# Recovery of a constant-pressure reverse-osmosis module

A second-pass module in an ultrapure-water plant takes the permeate of a first pass as its feed. The task is to find what fraction of that feed becomes permeate again, first for any feed osmotic pressure below the applied pressure, then for a very small one.

## Symbols and premises

Feed enters at volume flow $Q_0$, solute concentration $c_0$ and osmotic pressure $\pi_0$. It passes once along a membrane of area $S$. The coordinate $s$ is the membrane area already passed, from $0$ at the inlet to $S$ at the outlet. The retained flow at $s$ is $Q(s)$, and the recovery up to that point is

$$y(s)=1-\frac{Q(s)}{Q_0},\qquad Y=y(S).$$

The premises are:

- The flow is steady, and liquid volume is conserved.
- The hydraulic pressure difference $\Delta p$ (feed side minus permeate side) is the same at every $s$.
- The membrane rejects all solute, so the permeate has zero osmotic pressure.
- Osmotic pressure is proportional to concentration.
- There is no polarisation: the concentration at the membrane equals that of the liquid beside it.
- Solute moves along the channel by flow alone.
- The water flux, in volume per area and time, is $J=A(\Delta p-\pi)$ with constant permeability $A$.

Two dimensionless groups carry the problem:

$$a=\frac{\pi_0}{\Delta p},\qquad N=\frac{A\,\Delta p\,S}{Q_0}.$$

Take $0<a<1$, so that water permeates at the inlet. The result to be derived is

$$\boxed{\,Y+a\ln\frac{1-a}{1-a-Y}=N,\qquad Y<1-a\,}$$

## Derivation 1: a balance over membrane area

**Predict:** half the water has permeated and no solute has. What is the local osmotic pressure?

It is $2\pi_0$. In general, the solute flow is the same at every $s$, so $Qc=Q_0c_0$ and

$$\pi(s)=\pi_0\frac{c}{c_0}=\pi_0\frac{Q_0}{Q}=\frac{\pi_0}{1-y}.$$

A strip of area $ds$ removes the flow $J\,ds$ from the channel:

$$-\frac{dQ}{ds}=A\left(\Delta p-\frac{\pi_0}{1-y}\right).$$

Since $dQ=-Q_0\,dy$,

$$\frac{dy}{ds}=\frac{A\,\Delta p}{Q_0}\left(1-\frac{a}{1-y}\right)=\frac{A\,\Delta p}{Q_0}\,\frac{1-a-y}{1-y}.$$

**Predict:** at which recovery does permeation stop?

The numerator vanishes at $y=1-a$, where the local osmotic pressure equals $\Delta p$. At the inlet $y=0$ lies below this value, so $y$ rises from there. While $y<1-a$, the variables can be separated:

$$\int_0^Y\frac{1-y}{1-a-y}\,dy=\frac{A\,\Delta p}{Q_0}\int_0^S ds=N.$$

**Predict:** how can the integrand be split so that each part integrates at once?

Write $1-y=(1-a-y)+a$. Then

$$\int_0^Y\left(1+\frac{a}{1-a-y}\right)dy=Y+a\Big[-\ln(1-a-y)\Big]_0^Y=Y+a\ln\frac{1-a}{1-a-Y}.$$

This equals $N$, which is the stated equation. As $Y$ approaches $1-a$ from below, the logarithm grows without bound, so reaching $1-a$ would take infinite area. A finite module therefore has $Y<1-a$.

The integrand is positive, so the left side of the result increases steadily from zero to infinity as $Y$ runs from $0$ to $1-a$. Each $N>0$ thus fixes one recovery.

## Derivation 2: follow a slug of water in time

Now travel with the liquid. Let the feed channel hold a volume $H$ per unit membrane area, with $H$ constant, and let all liquid in a cross-section move together. Mark a thin slug that enters during a short time $\delta t$. Its initial volume is $V_0=Q_0\,\delta t$, and after a time $t$ in the module its volume is $V(t)$.

**Predict:** does the slug keep the same contact area as it shrinks?

No. A slug of volume $V$ touches the area $V/H$, so its contact area shrinks in proportion to its volume. Its solute content is fixed, so its osmotic pressure is $\pi_0V_0/V$. The rate of volume loss is then

$$\frac{dV}{dt}=-\frac{AV}{H}\left(\Delta p-\pi_0\frac{V_0}{V}\right)=-\frac{A\,\Delta p}{H}\,(V-aV_0).$$

The factor $V$ has cancelled the $1/V$ in the osmotic pressure, leaving a linear equation. With $u=V/V_0$ and the dimensionless time $\theta=A\,\Delta p\,t/H$,

$$\frac{du}{d\theta}=-(u-a),\qquad u(0)=1.$$

**Predict:** what does $u$ look like as a function of $\theta$?

It relaxes exponentially towards $a$:

$$u(\theta)=a+(1-a)e^{-\theta}.$$

In steady flow the rear of the slug repeats the path of its front with the delay $\delta t$. In the thin-slug limit its volume at any place is therefore $Q\,\delta t$, so $u=Q/Q_0$. At the outlet $u=1-Y$, and the exit time $\theta_e$ follows:

$$1-a-Y=(1-a)e^{-\theta_e}\quad\Longrightarrow\quad\theta_e=\ln\frac{1-a}{1-a-Y}.$$

**Predict:** the residence time is known, but the result needs the area. What links them?

In a time $dt$ the slug advances through the channel volume $H\,ds=Q\,dt$. Hence

$$S=\frac1H\int Q\,dt=\frac{Q_0}{A\,\Delta p}\int_0^{\theta_e}u\,d\theta,$$

and so

$$N=\int_0^{\theta_e}\left[a+(1-a)e^{-\theta}\right]d\theta=a\theta_e+(1-a)\left(1-e^{-\theta_e}\right).$$

The last term is $1-u(\theta_e)=Y$. Therefore

$$N=Y+a\theta_e=Y+a\ln\frac{1-a}{1-a-Y}.$$

The holdup $H$ has dropped out. The bound appears directly: $u>a$ at every finite time, so $Y=1-u(\theta_e)<1-a$.

## The second-pass feed

**Predict:** what remains of the result when $\pi_0$ is very small compared with $\Delta p$?

For $Y>0$ the logarithmic term is positive, so $Y<N$. If also $N<1-a$, replacing $Y$ by $N$ inside the logarithm makes that term larger:

$$0<N-Y<a\ln\frac{1-a}{1-a-N}.$$

For fixed $N<1$ the right side tends to zero as $a\to0$. The limit is

$$Y=N=\frac{A\,\Delta p\,S}{Q_0}\qquad(a\to0,\;N<1).$$

Recovery is then proportional to area and pressure, and inversely proportional to feed flow.

### A model module

Take an assumed permeability $A$ of 10⁻¹¹ m s⁻¹ Pa⁻¹ and an assumed feed osmotic pressure of 1000 Pa. The module has 160 m² of membrane, a pressure difference of 10⁶ Pa and a feed flow of 0.002 m³ s⁻¹. All results below belong to this model.

| Quantity | Value |
|---|---|
| $a$ | 0.00100 |
| $N$, the recovery in the limit $a\to0$ | 0.8000 |
| $Y$ from the full equation | 0.7984 |
| $N-Y$ | 0.0016 |
| Upper bound on $N-Y$ | 0.0016 |
| Osmotic pressure at the outlet | 4960 Pa |

**Predict:** enlarge the membrane to 200 m² and keep everything else. The simple proportionality now gives a recovery of 1, with no concentrate left. What does the full equation give?

Solve the expression for $N$ in terms of $\theta_e$ first, then use $Y=(1-a)(1-e^{-\theta_e})$. The exit time is $\theta_e=$ 5.42, and the recovery is 0.9946, below the ceiling $1-a=$ 0.9990. The outlet osmotic pressure has risen to 1.84 × 10⁵ Pa. A small osmotic pressure at the inlet therefore does not ensure a small one at the outlet: the factor $1/(1-Y)$ multiplies it.

A sharp bend near $N=1$ ends the almost straight rise of the recovery for the model module's $a=$ 0.001. The curves show $Y$ from the full equation against $N$, with $a$ held fixed at this value, at 0.1 and at 0.3. At larger $a$ the bend is more gradual and the recovery is lower for the same $N$.

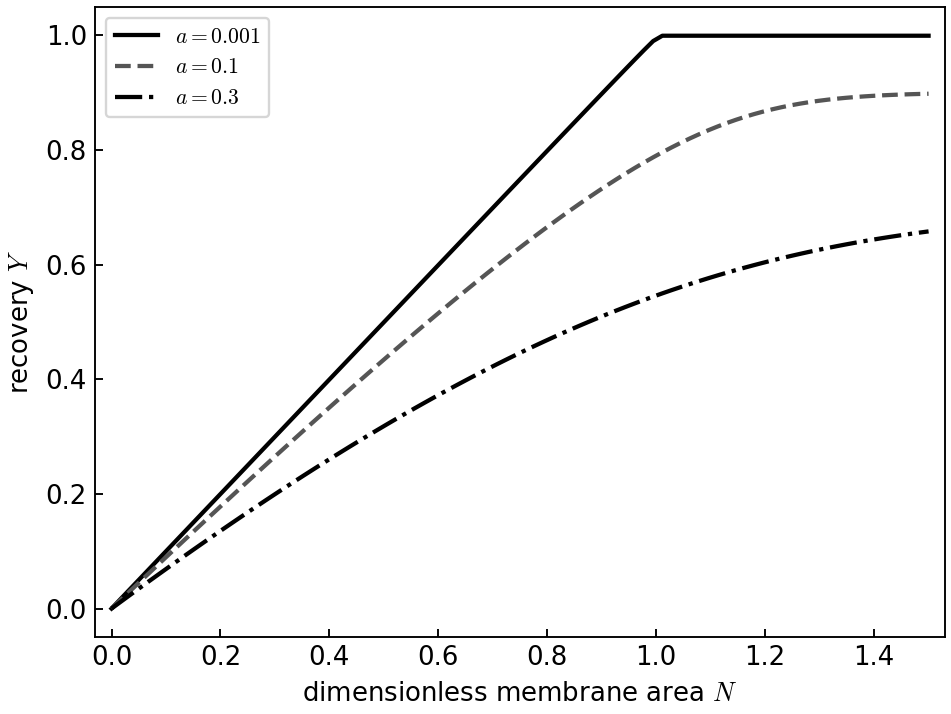

## What each route assumes

Both routes use all the premises listed at the start, together with $0<a<1$.

**Derivation 1** adds no premise about the channel's holdup. It needs the retained flow and the local flux as functions of membrane area, and it never uses a residence time. The channel volume per membrane area may therefore vary along the module.

**Derivation 2** adds two premises: the holdup $H$ per membrane area is constant, and all liquid in a cross-section moves together. These make the slug's history a linear equation in time. In return, the route yields the residence time $t_e=H\theta_e/(A\,\Delta p)$ as well as the recovery.